\section*{Electrostriction around an ion}

\textbf{Lecturer.} We shall find how the volume of a liquid changes when a sphere inside it is charged. The ion is a rigid sphere of radius $a$, held at the origin, with a charge $q$ spread evenly over its surface; $a$ depends neither on the pressure nor on $q$. The solvent is a continuous fluid that fills the region $r>a$ and contains no other free charge. It is a linear, isotropic and local dielectric, $\mathbf D=\varepsilon_0\varepsilon(\rho)\mathbf E$, whose relative permittivity $\varepsilon$ is a smooth function of the local number density $\rho$. Throughout, the density is constrained to spherically symmetric profiles $\rho(r)$, and equilibrium means equilibrium under this constraint. The temperature $T$ is uniform, and every derivative is taken at fixed $T$. Units are SI.

\textbf{Student.} A permittivity does not tell me how hard it is to compress the fluid. You need an equation of state too.

\textbf{Lecturer.} Without a field the fluid has a Helmholtz energy $f(\rho)$ per unit volume, with no gradient or surface terms. With a prime for $d/d\rho$, its chemical potential and pressure are
\begin{equation}\label{eos}
\mu_0(\rho)=f',\qquad p(\rho)=\rho\mu_0-f,\qquad dp=\rho\,d\mu_0 .
\end{equation}
Far from the ion the pressure is $P$, the density $\rho_b$, the permittivity $\varepsilon_b$ and the chemical potential $\mu=\mu_0(\rho_b)$. The compressibility and the pressure coefficient of the permittivity in this bulk state are
\begin{equation}\label{coef}
\kappa=\frac{d\ln\rho_b}{dP}=\frac{1}{\rho_b^2f''(\rho_b)},\qquad
\beta=\frac{d\ln\varepsilon_b}{dP}=\frac{\kappa\rho_b\,\varepsilon'(\rho_b)}{\varepsilon_b}.
\end{equation}
We take $\kappa>0$, so that the bulk fluid is stable. Volume integrals run over $r>a$, with $dV=4\pi r^2dr$.

\subsection*{Problem 1. The work of charging}

Find the reversible work of charging the sphere while the fluid is held at a spherically symmetric profile $\rho(r)$. For a uniform fluid, find the Gibbs energy of moving the charge from a like sphere in vacuum to the sphere in the fluid.

\subsubsection*{Solution}

\textbf{Lecturer.} Gauss's law gives the radial fields
\begin{equation}\label{field}
D=\frac{q}{4\pi r^2},\qquad E=\frac{q}{4\pi\varepsilon_0\,\varepsilon(\rho(r))\,r^2}.
\end{equation}

\textbf{Student.} If the permittivity varies with $r$, there is bound charge throughout the fluid. Where is it in your formula?

\textbf{Lecturer.} It is in $E$. The flux of $\mathbf D$ counts the free charge, and spherical symmetry spreads that flux evenly over each sphere of radius $r$. Hence $D$ is the same for every profile. When the sphere carries a part $\tilde q$ of its charge, its potential relative to infinity is $\phi(\tilde q)=\int_a^\infty E\,dr$, with $\tilde q$ in place of $q$. This is proportional to $\tilde q$, so integrating over the charge brings a factor $1/2$:
\begin{equation}\label{work}
W=\int_0^q\phi\,d\tilde q=\frac{q^2}{8\pi\varepsilon_0}\int_a^\infty\frac{dr}{\varepsilon r^2}
=\int\frac{D^2}{2\varepsilon_0\varepsilon}\,dV .
\end{equation}
With the profile held fixed no volume changes, so $W$ is the increase of both the Helmholtz and the Gibbs energy. A uniform fluid gives $W=q^2/(8\pi\varepsilon_0\varepsilon_ba)$, and vacuum gives the same with $\varepsilon_b=1$. The difference is the Born energy,
\begin{equation}\label{born}
\Delta G_{\mathrm B}=-\frac{q^2}{8\pi\varepsilon_0a}\left(1-\frac{1}{\varepsilon_b}\right).
\end{equation}

\textbf{Student.} You have frozen the density, and the effect we want is a change of density.

\textbf{Lecturer.} Write $\Delta G$ for the same difference when the fluid is free to adjust. Problem 5 shows that $\Delta G-\Delta G_{\mathrm B}$ is of order $q^4$. The Born energy is therefore the whole term of order $q^2$ in $\Delta G$.

\subsection*{Problem 2. The volume from the Gibbs energy}

Let $\Delta V$ be the volume of a sample containing the charged sphere minus its volume with the sphere uncharged, at the same $T$, $P$ and number $N$ of solvent molecules, in the limit of large $N$. With Avogadro's constant $N_A$, the product $N_A\Delta V$ is the electrostatic partial molar volume of the ion at infinite dilution. Find $\Delta V$ to order $q^2$.

\subsubsection*{Solution}

\textbf{Lecturer.} At fixed $T$, $N$ and charge, $dG=V\,dP$. Apply this to the charged and to the uncharged sample and subtract. The work of charging in vacuum does not depend on $P$, so
\begin{equation}\label{thermo}
\Delta V=\left(\frac{\partial\Delta G}{\partial P}\right)_T .
\end{equation}
In (\ref{born}) the pressure enters through $\varepsilon_b$, and the derivative of $1/\varepsilon_b$ is $-\varepsilon_b^{-2}\,d\varepsilon_b/dP$. The term of order $q^2$ is thus the Drude--Nernst volume,
\begin{equation}\label{dn}
\Delta V_{\mathrm{DN}}=-\frac{q^2}{8\pi\varepsilon_0a}\,\frac{1}{\varepsilon_b^2}\left(\frac{\partial\varepsilon_b}{\partial P}\right)_T
=-\frac{q^2\beta}{8\pi\varepsilon_0\varepsilon_ba}.
\end{equation}
In Gaussian units $\varepsilon_0$ is replaced by $1/4\pi$, and the first factor becomes $q^2/2a$.

\textbf{Student.} For $\beta>0$ that is negative. A sphere put into a liquid takes up room.

\textbf{Lecturer.} It takes up the same room, $4\pi a^3/3$, whether it is charged or not, so that part cancels in $\Delta V$. What remains is the response of the solvent to the charge. For $\beta>0$ the sample shrinks, by the same amount for $q$ and $-q$.

\textbf{Student.} You also kept $a$ fixed while differentiating. Does that premise matter?

\textbf{Lecturer.} Let the radius of the uncharged sphere vary with pressure, with $\kappa_a=-d\ln a/dP$. To order $q^2$, charging raises the Gibbs energy of the sample by $W=q^2/(8\pi\varepsilon_0\varepsilon_ba)$, in which both $\varepsilon_b$ and $a$ now depend on $P$. To that order, $dG=V\,dP$ and the product rule give
\begin{equation}\label{soft}
\Delta V=\frac{dW}{dP}=-\frac{q^2}{8\pi\varepsilon_0\varepsilon_ba}\left(\beta-\kappa_a\right).
\end{equation}
The new term cancels the old one when $\kappa_a=\beta$. The rigid sphere, $\kappa_a=0$, is therefore a condition of (\ref{dn}), and we keep it.

\subsection*{Problem 3. The excess pressure}

Let the density adjust. Find the condition for local equilibrium, and from it the excess pressure $p(\rho(r))-P$ to order $q^2$.

\subsubsection*{Solution}

\textbf{Lecturer.} The fluid near the ion exchanges molecules with the distant fluid, which is a reservoir at chemical potential $\mu$. The equilibrium profile therefore minimises the grand potential among spherically symmetric profiles. Around the uncharged sphere the grand potential per unit volume is $f(\rho_b)-\mu\rho_b=-P$. Measured from that state, and with the work (\ref{work}) included, the grand potential is
\begin{equation}\label{omega}
\Omega[\rho]=\int\left[f(\rho)-\mu\rho+P+\frac{D^2}{2\varepsilon_0\varepsilon(\rho)}\right]dV .
\end{equation}
Since $D$ is independent of the profile and no gradient of $\rho$ appears, we can minimise the integrand at each $r$ separately. We follow the minimum that tends to $\rho_b$ as $q\to0$. Setting the derivative with respect to $\rho$ to zero and using $D=\varepsilon_0\varepsilon E$ gives
\begin{equation}\label{equil}
\mu_0(\rho)-\frac12\varepsilon_0E^2\varepsilon'(\rho)=\mu .
\end{equation}

\textbf{Student.} I doubt that sign. The field energy per unit volume is $\varepsilon_0\varepsilon E^2/2$, which grows with $\varepsilon$. If compression raises $\varepsilon$, the fluid should move out of the field.

\textbf{Lecturer.} You have varied $\varepsilon$ at fixed $E$. The charge fixes $D$, so $E$ falls as $1/\varepsilon$ when $\varepsilon$ rises, and the field energy falls as $1/\varepsilon$ too. For $\varepsilon'>0$, equation (\ref{equil}) gives $\mu_0(\rho)>\mu$, and since $\mu_0$ increases with density, the fluid is denser in the field.

The departure from the bulk state starts at order $q^2$. To that order (\ref{eos}) gives $\mu_0(\rho)-\mu=(p-P)/\rho_b$, and the field term may be evaluated with bulk values. Hence $p-P=\Delta p+O(q^4)$, with the Helmholtz excess pressure
\begin{equation}\label{helm}
\Delta p=\frac12\varepsilon_0E^2\rho_b\,\varepsilon'(\rho_b),\qquad E=\frac{q}{4\pi\varepsilon_0\varepsilon_br^2}.
\end{equation}
In Gaussian units it reads $(E^2/8\pi)\,\rho\,(\partial\varepsilon/\partial\rho)_T$.

\textbf{Student.} Now you have a fluid at rest with a pressure gradient in it. What stops it from flowing outward?

\textbf{Lecturer.} Our $p$ is the pressure that the field-free equation of state assigns to the local density. Take the gradient of (\ref{equil}), multiply by $\rho$, and use $\nabla p=\rho\nabla\mu_0$ and $\nabla\varepsilon=\varepsilon'\nabla\rho$:
\begin{equation}\label{force}
\nabla p=\rho\nabla\left(\frac12\varepsilon_0E^2\varepsilon'\right)
=\nabla\left(\frac12\varepsilon_0E^2\rho\,\varepsilon'\right)-\frac12\varepsilon_0E^2\nabla\varepsilon .
\end{equation}
The right side is the Helmholtz force density on a dielectric fluid without free charge, and it balances the pressure gradient. Both $E^2$ and $\nabla\varepsilon$ are of order $q^2$, so the last term is of order $q^4$. Integrating the other term inward from infinity returns (\ref{helm}).

\subsection*{Problem 4. The volume from the local compression}

Define the compression $s(r)=(\rho-\rho_b)/\rho_b$. Find it to order $q^2$, obtain $\Delta V$ from it, and determine which fraction of the result arises within a distance $R$ of the centre.

\subsubsection*{Solution}

\textbf{Lecturer.} To order $q^2$ the compression is the compressibility times the excess pressure; call this term $s_1$. By (\ref{coef}), $\kappa\rho_b\varepsilon'=\varepsilon_b\beta$, so
\begin{equation}\label{comp}
s_1=\kappa\,\Delta p=\frac12\varepsilon_0E^2\varepsilon_b\beta=s_a\left(\frac ar\right)^4,\qquad
s_a=\frac{q^2\beta}{32\pi^2\varepsilon_0\varepsilon_ba^4}.
\end{equation}
Here $s_a$ is its value at the surface of the sphere.

\textbf{Student.} For $\beta>0$ the integral of that is positive, while (\ref{dn}) is negative. One of them has the wrong sign.

\textbf{Lecturer.} Count the molecules. Compared with fluid of bulk density, the surroundings of the ion hold an excess $\Delta N=\rho_b\int s\,dV$. A large sample of total volume $V$ therefore contains
\begin{equation}
N=\rho_b\left(V-\frac{4\pi a^3}{3}\right)+\Delta N
\end{equation}
molecules. Charging at fixed $N$ and $P$ leaves $N$, $\rho_b$ and $a$ unchanged, so the outer boundary must move inward when $\Delta N$ is positive:
\begin{equation}\label{count}
\Delta V=-\frac{\Delta N}{\rho_b}=-\int s\,dV .
\end{equation}
The volume change is minus the integrated compression. With (\ref{comp}),
\begin{equation}\label{mech}
-\int s_1\,dV=-4\pi a^4s_a\int_a^\infty\frac{dr}{r^2}=-4\pi a^3s_a
=-\frac{q^2\beta}{8\pi\varepsilon_0\varepsilon_ba},
\end{equation}
which is $\Delta V_{\mathrm{DN}}$. Stopping the integral at $R$ gives the fraction $1-a/R$ of this value. Although the compression falls as $r^{-4}$, half of the volume change arises beyond $2a$, and a tenth beyond $10a$.

\textbf{Student.} The compressibility has dropped out. Your formula seems to say that an incompressible fluid shrinks.

\textbf{Lecturer.} The compressibility is contained in $\beta=\kappa\rho_b\varepsilon'/\varepsilon_b$. Let $\kappa\to0$ at fixed $\rho_b$ and fixed function $\varepsilon(\rho)$. The excess pressure (\ref{helm}) stays as it is, while $\beta$, $s_1$ and $\Delta V_{\mathrm{DN}}$ all tend to zero.

\subsection*{Problem 5. Why the two routes agree}

Show that (\ref{thermo}) and (\ref{count}) are equal without expanding in $q$. Then find the term of order $q^4$ in $\Delta G$.

\subsubsection*{Solution}

\textbf{Student.} The first route used a uniform fluid, and the second used nothing but its nonuniformity. Why should the agreement be more than an accident of the lowest order?

\textbf{Lecturer.} Let $\Omega_*$ be the value of (\ref{omega}) at the equilibrium profile. It is the reversible work of charging the sphere in contact with the reservoir. In the limit of large $N$, charging at fixed $N$ and $P$ keeps the distant fluid in that same state. It therefore produces the same profile, the same potential at each stage, and the same work. Thus $\Delta G=\Omega_*-q^2/(8\pi\varepsilon_0a)$. Now differentiate $\Omega_*$ with respect to $\mu$, using $dP/d\mu=\rho_b$ from (\ref{eos}):
\begin{equation}\label{env}
\frac{d\Omega_*}{d\mu}=\int(-\rho+\rho_b)\,dV=-\Delta N .
\end{equation}

\textbf{Student.} You forgot that the profile itself changes with $\mu$.

\textbf{Lecturer.} That contribution is $\partial\rho/\partial\mu$ times the derivative of the integrand with respect to $\rho$, and the latter vanishes at every $r$ by (\ref{equil}). Multiplying (\ref{env}) by $d\mu/dP=1/\rho_b$ gives
\begin{equation}\label{ident}
\left(\frac{\partial\Delta G}{\partial P}\right)_T=-\frac{\Delta N}{\rho_b}=-\int s\,dV .
\end{equation}
This holds at any charge for which the equilibrium profile exists and varies smoothly with $\mu$.

For the second part, put $\rho=\rho_b(1+s)$ in (\ref{omega}). In $f-\mu\rho+P$ the constant and linear terms vanish, and by (\ref{coef}) the quadratic term is $s^2/2\kappa$. Expanding the field energy as well turns the integrand into
\begin{equation}
\frac{D^2}{2\varepsilon_0\varepsilon_b}-s\,\Delta p+\frac{s^2}{2\kappa}+O(s^3,\,D^2s^2).
\end{equation}
The displayed terms have their minimum at $s=\kappa\Delta p=s_1$, where the second and third add up to $-s_1^2/2\kappa$. The remainder is of order $q^6$. Since $\int(a/r)^8dV=4\pi a^3/5$,
\begin{equation}\label{relax}
\Delta G=\Delta G_{\mathrm B}+\Delta G_4+O(q^6),\qquad
\Delta G_4=-\frac{2\pi a^3s_a^2}{5\kappa}.
\end{equation}
The density changes at order $q^2$, but the energy gained by that change is of order $q^4$. This justifies the use of the Born energy in Problem 2.

\subsection*{Problem 6. A fluid solved to all orders}

Assume that $p$ and $1/\varepsilon$ are both linear functions of the density. Find $\Delta V$ without truncating in $q$, and compare it with $\Delta V_{\mathrm{DN}}$.

\subsubsection*{Solution}

\textbf{Student.} An ion's charge is not a quantity I can make as small as I like. What is the dimensionless parameter of your expansion?

\textbf{Lecturer.} For this fluid it is $s_a$, as the solution will show. Matching the two linear functions to the bulk coefficients (\ref{coef}) gives
\begin{equation}\label{model}
p=P+\frac{s}{\kappa},\qquad \frac1\varepsilon=\frac{1-\gamma s}{\varepsilon_b},\qquad \gamma=\frac\beta\kappa .
\end{equation}
Integrating $d\mu_0=dp/\rho$ yields $\mu_0-\mu=\ln(1+s)/(\kappa\rho_b)$. The field term in (\ref{equil}) is $\varepsilon_0E^2\varepsilon'/2=\gamma D^2/(2\varepsilon_0\varepsilon_b\rho_b)$, which does not depend on the local density. Equilibrium then requires
\begin{equation}\label{prof}
\ln(1+s)=\frac{\beta D^2}{2\varepsilon_0\varepsilon_b}=s_1,\qquad \rho=\rho_b\exp s_1 .
\end{equation}
This is a minimum among spherically symmetric profiles, because for them $D$ is fixed, $f''>0$ and the field energy is linear in $\rho$. The permittivity must stay positive up to the surface of the sphere, so we require $\gamma(\exp s_a-1)<1$.

Expand the exponential and integrate term by term, with $\int(a/r)^{4n}dV=4\pi a^3/(4n-3)$ for $n\ge1$. Equations (\ref{count}) and (\ref{mech}) give
\begin{equation}\label{series}
\frac{\Delta V}{\Delta V_{\mathrm{DN}}}=\sum_{n=1}^\infty\frac{s_a^{\,n-1}}{n!\,(4n-3)}
=1+\frac{s_a}{10}+\frac{s_a^2}{54}+\cdots .
\end{equation}

\textbf{Student.} If (\ref{ident}) is right, the term $s_a/10$ must also come from the pressure derivative of $\Delta G_4$.

\textbf{Lecturer.} It does. Keep the two linear functions fixed and move the bulk state along them. Then $1/\varepsilon_b$ is linear in $P$, so $\beta/\varepsilon_b=-d(1/\varepsilon_b)/dP$ is constant, and so is $s_a$. Also $1/\kappa=\rho_bp'$ with constant $p'$, whence $d(1/\kappa)/dP=1$. Therefore
\begin{equation}
\frac{d\Delta G_4}{dP}=-\frac{2\pi a^3s_a^2}{5}=\frac{s_a}{10}\,\Delta V_{\mathrm{DN}} .
\end{equation}

\subsection*{Problem 7. A model of the sodium ion in water}

Represent Na$^+$ in water at $T=298$ K by a sphere carrying one elementary charge in a fluid with the given coefficient $\beta=4.7 \times 10^{-5}\ \mathrm{bar}^{-1}$. Take as assumed parameters of the model $\varepsilon_b=80$, $a=0.2$ nm and $\kappa=5 \times 10^{-5}\ \mathrm{bar}^{-1}$. Find the electrostatic partial molar volume by both routes, and the correction from higher orders for the fluid of Problem 6.

\subsubsection*{Solution}

\textbf{Lecturer.} The temperature enters through the values of $\varepsilon_b$, $\beta$ and $\kappa$. Equation (\ref{born}) gives $N_A\Delta G_{\mathrm B}=-343$ kJ/mol, and its pressure derivative (\ref{dn}) is
\begin{equation}\label{answer}
N_A\Delta V_{\mathrm{DN}}=-2.04\ \mathrm{cm^3/mol}.
\end{equation}
For the second route, the field at the surface of the sphere is $0.450$ V/nm, and $\rho_b\varepsilon'=\varepsilon_b\beta/\kappa=75.2$. The excess pressure (\ref{helm}) there is $674$ bar, which produces a compression $s_a$ of $3.37$ per cent. At $r=2a$ the excess pressure has fallen to $42.1$ bar. The integrated compression (\ref{mech}) gives $-4\pi N_Aa^3s_a=-2.04\ \mathrm{cm^3/mol}$, in agreement with (\ref{answer}).

\textbf{Student.} With that much pressure at the surface, I want to see the higher orders before I accept the first.

\textbf{Lecturer.} The relaxation energy (\ref{relax}) is $N_A\Delta G_4=-13.8$ J/mol. For the fluid of Problem 6, $\gamma(\exp s_a-1)=0.0322$, so the condition on the permittivity is met. The series (\ref{series}) increases the magnitude of the volume change by $0.34$ per cent. This figure measures the nonlinearity in the density for that fluid; the linear relation between $\mathbf D$ and $\mathbf E$ at fixed density remains a premise.

\textbf{Student.} You chose three of the inputs yourself. Which of them does the answer depend on?

\textbf{Lecturer.} At fixed $\beta$, doubling $\kappa$ halves the excess pressure and leaves $s_1$ and $\Delta V_{\mathrm{DN}}$ unchanged. The other two enter (\ref{dn}) through the product $\varepsilon_ba$. Halving the radius doubles the Drude--Nernst volume, to $-4.08\ \mathrm{cm^3/mol}$, but it multiplies $s_a$ by 16 and raises the correction (\ref{series}) for the spherically symmetric profile to $6.0$ per cent. The value (\ref{answer}) thus belongs to the model: a rigid sphere of radius $0.2$ nm in a linear, local dielectric with $\varepsilon_b=80$ and the given $\beta$. To order $q^2$, charging such spheres at infinite dilution contracts the solvent by $2.04\ \mathrm{cm^3}$ per mole of ions, and half of that contraction arises within $0.40$ nm of their centres.

How small can the sphere be before the higher orders matter? The figure shows $N_A\Delta V$ against the radius for one elementary charge, with $\varepsilon_b=80$ and $\beta=4.7 \times 10^{-5}\ \mathrm{bar}^{-1}$ held fixed, from the Drude--Nernst formula (\ref{dn}) and from the series (\ref{series}) for the fluid of Problem 6. The two curves nearly coincide at $a=0.2$ nm and above, but because $s_a$ varies as $a^{-4}$ they separate at smaller radii, where the series gives the larger contraction, by 6.0 per cent at $a=0.1$ nm.

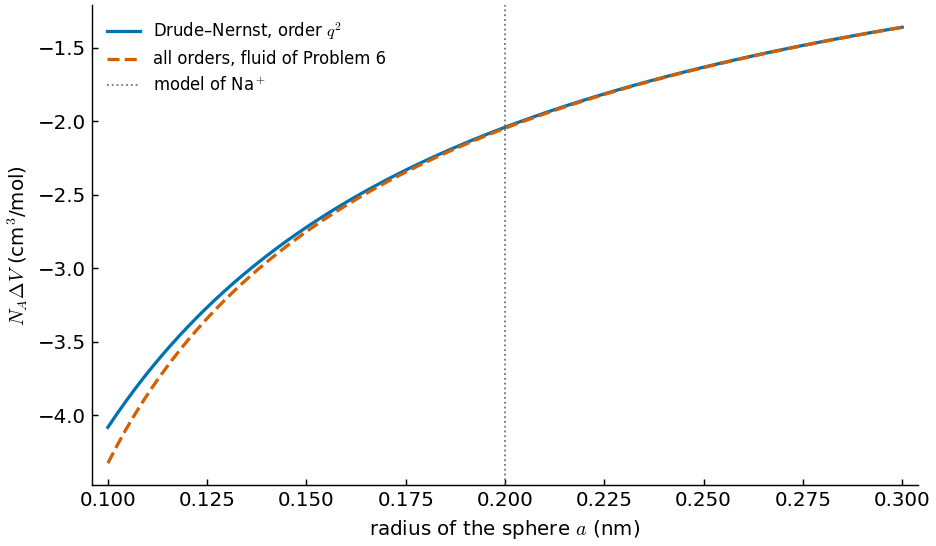

